A quantum Monte Carlo program moves one electron at a time and needs the factor by which the Slater determinant of the $N$ electrons of that spin changes. It can compute a fresh determinant for every trial position. Or it can store the inverse matrix, get the factor from a dot product, and update the inverse only when a move is accepted.

Cover the legend in (a). From steepness alone, which line is the fresh determinant, which the stored inverse with every move accepted, and which the stored inverse with every move rejected? Then use (b) to decide when each method is cheaper.

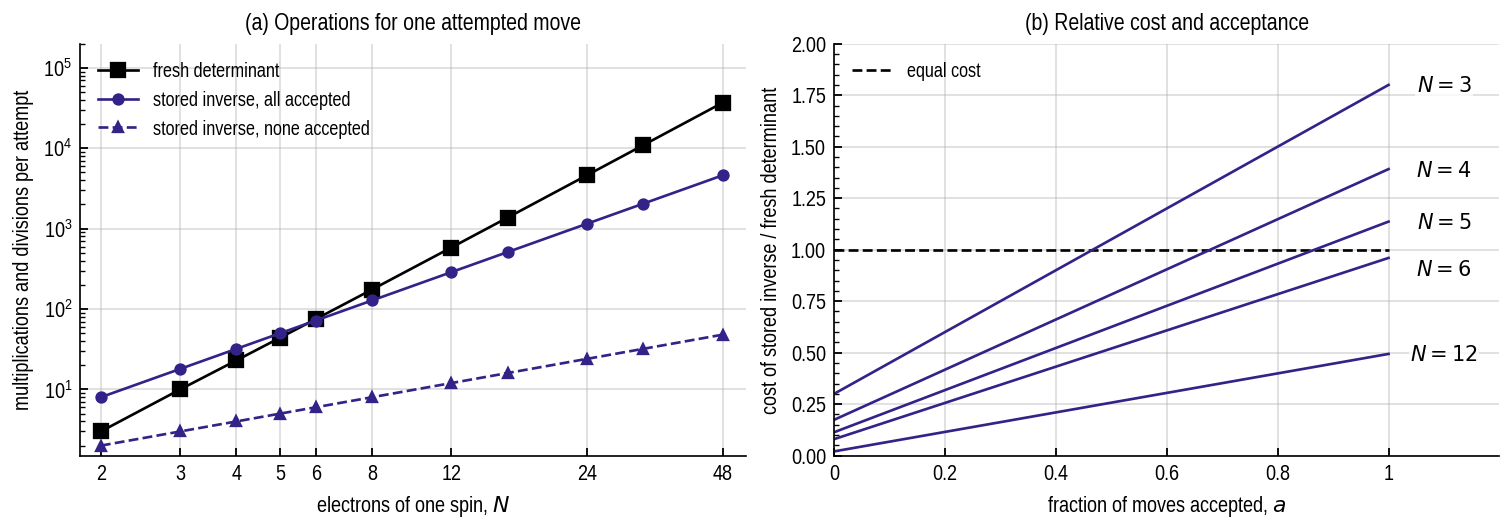

**Line of reasoning**

Height can't identify the lines, because two of them change order. Compare their rises from $N=24$ to $N=48$ instead. The black squares climb about 0.9 of a decade, a factor of 8, so the cost grows as $N^3$: elimination on a full matrix. The circles climb about 0.6, a factor of 4, or $N^2$: every element of the inverse is rewritten. The triangles only double, as a dot product of length $N$ must.

For large $N$, the leading terms are $N^3/3$ for a fresh determinant and $2aN^2$ for the stored inverse, where $a$ is the accepted fraction. Their ratio is $6a/N$, so the costs should balance near

$$a\approx \frac{N}{6}.$$

Test this where it has least right to work, on the three smallest systems in (b). Each crossing with the dashed line lies within 0.05 of the predicted $a$. The rule also puts the last possible crossing at $N=6$, whose line ends just under the dashed one.

**Choice:** a fresh determinant is cheaper for a few electrons whose moves are mostly accepted, to the right of each crossing. The stored inverse is cheaper to the left, and at any acceptance for the two largest systems in (b). The count covers multiplications and divisions only; additions and memory traffic could shift the boundary in a real program. Evaluating the orbitals at the trial position doesn't, because both methods need the same $N$ values.